## Appendix: Inferring the unstable fault energy and ideal shear stress of a (111) partial slip from energy readings

### Problem

Two halves of a copper-like fcc crystal are shifted rigidly against each other across a (111) plane. The shift $u$ runs along the partial vector $\tfrac{a}{6}\langle 112\rangle$, from the perfect stacking at $u=0$ to the stacking fault at $u=b$. The lattice parameter is assumed to be $a=$ 0.36 nm, so that

$$b=\frac{a}{\sqrt6},\qquad h=\frac{a}{\sqrt3},$$

where $h$ is the spacing of the (111) planes. These lengths are $b=$ 0.147 nm and $h=$ 0.208 nm.

The energy per area of the shifted plane, $\gamma(u)$, is counted from the perfect crystal. The following readings are made for this exercise and rounded as data are. Their errors are taken as independent, with zero mean and a standard deviation $\sigma=$ 3 mJ/m².

| $u/b$ | reading $y_i$ (mJ/m²) |
|---|---|
| 1/4 | 83 |
| 1/2 | 168 |
| 3/4 | 111 |
| 1 | 41 |

Find the fault energy, the unstable fault energy $\gamma_{us}$ (the maximum of $\gamma$ on the path), the ideal shear stress $\tau_{max}$ (the maximum of $\tau=d\gamma/du$) and the shear modulus $\mu$ implied by the curve, each with its error.

### Model

In Frenkel's form the energy is a sinusoid of period $b$. A small shift is assigned the elastic energy of one slab of thickness $h$ sheared by $u/h$, which is $\mu u^2/(2h)$ per area. Hence $\gamma''(0)=\mu/h$, and

$$\gamma(u)=\frac{\mu b^2}{4\pi^2h}\left(1-\cos\frac{2\pi u}{b}\right),\qquad \gamma_{us}=\frac{\mu b^2}{2\pi^2h},\qquad \tau_{max}=\frac{\mu b}{2\pi h}=\frac{\pi\gamma_{us}}{b}.$$

This curve returns to zero at $u=b$. To admit a fault energy $\gamma_f$, the model adds a second term for $0\le u\le b$:

$$\gamma(u)=\alpha\left(1-\cos\frac{2\pi u}{b}\right)+\frac{\gamma_f}{2}\left(1-\cos\frac{\pi u}{b}\right).$$

It satisfies $\gamma(0)=0$ and $\gamma(b)=\gamma_f$, with zero slope at both ends. The unknown parameters are $\alpha$ and $\gamma_f$. The same slab matching now gives

$$\mu=h\,\gamma''(0)=\frac{\pi^2h}{b^2}\left(4\alpha+\frac{\gamma_f}{2}\right).$$

### Inversion of the readings

The model is linear in $\alpha$ and $\gamma_f$. At the four shifts their coefficients are

$$X=\begin{pmatrix}1&\tfrac12(1-\tfrac1{\sqrt2})\\2&\tfrac12\\1&\tfrac12(1+\tfrac1{\sqrt2})\\0&1\end{pmatrix},\qquad X^TX=\begin{pmatrix}6&2\\2&2\end{pmatrix},\qquad (X^TX)^{-1}=\frac14\begin{pmatrix}1&-1\\-1&3\end{pmatrix}.$$

With the sums

$$P=y_1+2y_2+y_3,\qquad Q=\tfrac12\left(1-\tfrac1{\sqrt2}\right)y_1+\tfrac12y_2+\tfrac12\left(1+\tfrac1{\sqrt2}\right)y_3+y_4,$$

least squares yields

$$\alpha=\frac{P-Q}{4},\qquad \gamma_f=\frac{3Q-P}{4}.$$

The covariance matrix of the two estimates is $\sigma^2(X^TX)^{-1}$, so their standard deviations are $\sigma/2$ and $\sqrt3\,\sigma/2$, and their covariance is $-\sigma^2/4$. The readings give

- $\alpha=$ 74.5 ± 1.5 mJ/m²,
- $\gamma_f=$ 41.4 ± 2.6 mJ/m².

The sum of squared residuals is 1.15 $\sigma^2$. Four readings and two fitted parameters leave two degrees of freedom, for which the expected sum is $2\sigma^2$. The sum found lies below this expectation.

The energy per area $\gamma$ is plotted against $u/b$ for the fitted values $\alpha=$ 74.5 mJ/m² and $\gamma_f=$ 41.4 mJ/m², together with the four readings. The curve passes within one $\sigma$ of every reading. It has its maximum slightly beyond $u=b/2$ and falls to the fault energy at $u=b$.

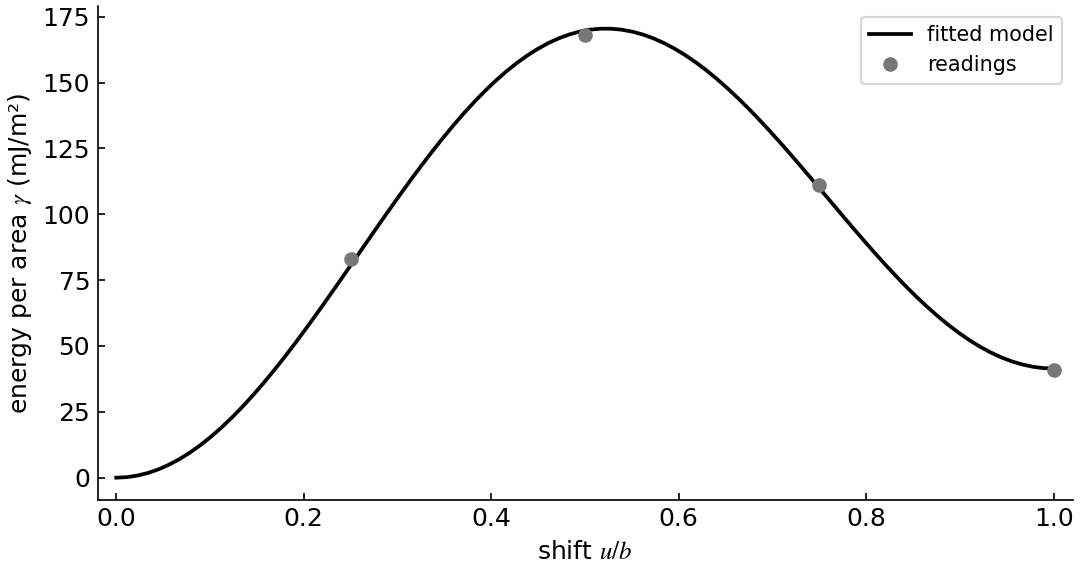

### Unstable fault energy and ideal shear stress

Write $c=\cos(\pi u/b)$. Between the ends, $\gamma'(u)=0$ requires $4\alpha c+\gamma_f/2=0$, or $c=-\gamma_f/(8\alpha)$. This point exists for $\gamma_f<8\alpha$, which the fitted values satisfy. Inserting it gives

$$\gamma_{us}=2\alpha+\frac{\gamma_f}{2}+\frac{\gamma_f^2}{32\alpha}.$$

The stress is

$$\tau=\frac{\pi}{b}\sqrt{1-c^2}\left(4\alpha c+\frac{\gamma_f}{2}\right).$$

Setting its derivative with respect to $u$ to zero gives $8\alpha c^2+\tfrac12\gamma_fc-4\alpha=0$. The positive root belongs to the maximum, because the stress is positive there, negative at the other root and zero at both ends of the path:

$$c_*=-p+\sqrt{p^2+\tfrac12},\qquad p=\frac{\gamma_f}{32\alpha},\qquad \tau_{max}=\frac{\pi}{b}\sqrt{1-c_*^2}\left(4\alpha c_*+\frac{\gamma_f}{2}\right).$$

For $\gamma_f=0$ these expressions reduce to $\gamma_{us}=2\alpha$ and $\tau_{max}=2\pi\alpha/b$, which is Frenkel's relation $\tau_{max}=\pi\gamma_{us}/b$. To first order in $\gamma_f$,

$$\gamma_{us}\simeq2\alpha+\frac{\gamma_f}{2},\qquad \frac{b\,\tau_{max}}{\pi}\simeq2\alpha+\frac{\gamma_f}{2\sqrt2}.$$

The fault energy therefore raises $\gamma_{us}$ more than it raises $b\tau_{max}/\pi$, and $\pi\gamma_{us}/b$ overestimates the ideal stress. For the fitted parameters $\pi\gamma_{us}/b$ is 3.64 GPa, whereas the full expression gives $\tau_{max}=$ 3.50 GPa.

### How the errors carry through

For a quantity $q(\alpha,\gamma_f)$ with partial derivatives $q_\alpha=\partial q/\partial\alpha$ and $q_f=\partial q/\partial\gamma_f$, linear propagation with the covariance matrix above gives

$$\sigma_q^2=\frac{\sigma^2}{4}\left(q_\alpha^2+3q_f^2-2q_\alpha q_f\right).$$

The derivatives of the three derived quantities are as follows.

| $q$ | $q_\alpha$ | $q_f$ |
|---|---|---|
| $\gamma_{us}$ | $2-\gamma_f^2/(32\alpha^2)$ | $\tfrac12+\gamma_f/(16\alpha)$ |
| $\tau_{max}$ | $(4\pi/b)\,c_*\sqrt{1-c_*^2}$ | $(\pi/2b)\sqrt{1-c_*^2}$ |
| $\mu$ | $4\pi^2h/b^2$ | $\pi^2h/(2b^2)$ |

In the row for $\tau_{max}$ the change of $c_*$ drops out, because $\tau$ is stationary there. For the modulus the rule becomes

$$\sigma_\mu=\frac{\pi^2h}{b^2}\,\frac{\sqrt{51}}{4}\,\sigma.$$

Both derivatives are positive in each row, so the negative covariance lowers all three errors. The results are

- $\gamma_{us}=$ 170 ± 2.5 mJ/m²,
- $\tau_{max}=$ 3.50 ± 0.055 GPa,
- $\mu=$ 30.3 ± 0.51 GPa.

These errors are those of the readings, with $a$ held fixed. Since the readings sit at fixed fractions of $b$, the fitted energies do not depend on $a$, while $\mu$ and $\tau_{max}$ vary as $1/a$. A small relative error $\delta$ in $a$ thus changes both by the relative amount $-\delta$.

### Test against the elastic constants

For a simple shear of a cubic crystal on (111) along $\langle112\rangle$, with no other strain, the energy density per squared shear is $(C_{11}-C_{12}+C_{44})/6$. Setting this equal to $\mu/2$ gives

$$\mu_{el}=\frac{C_{11}-C_{12}+C_{44}}{3}.$$

The room-temperature values for copper listed by Blaschke, $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa, yield $\mu_{el}=$ 40.9 GPa. This exceeds the modulus inferred from the readings by more than ten times $\sigma_\mu$. Frenkel's formula with $\mu_{el}$ predicts $\tau_{max}=\mu_{el}b/(2\pi h)=$ 4.61 GPa, which is also larger than the stress inferred from the curve.

At the fitted energies, the two moduli would agree for $a=$ 0.266 nm instead of the assumed 0.36 nm. With the assumed $a$, the model curve fits the four readings, but its initial curvature does not match the compiled elastic constants through the slab relation $\gamma''(0)=\mu/h$. For this data set, the ideal stress obtained from the energy curve and the one obtained from the elastic modulus are therefore two different estimates.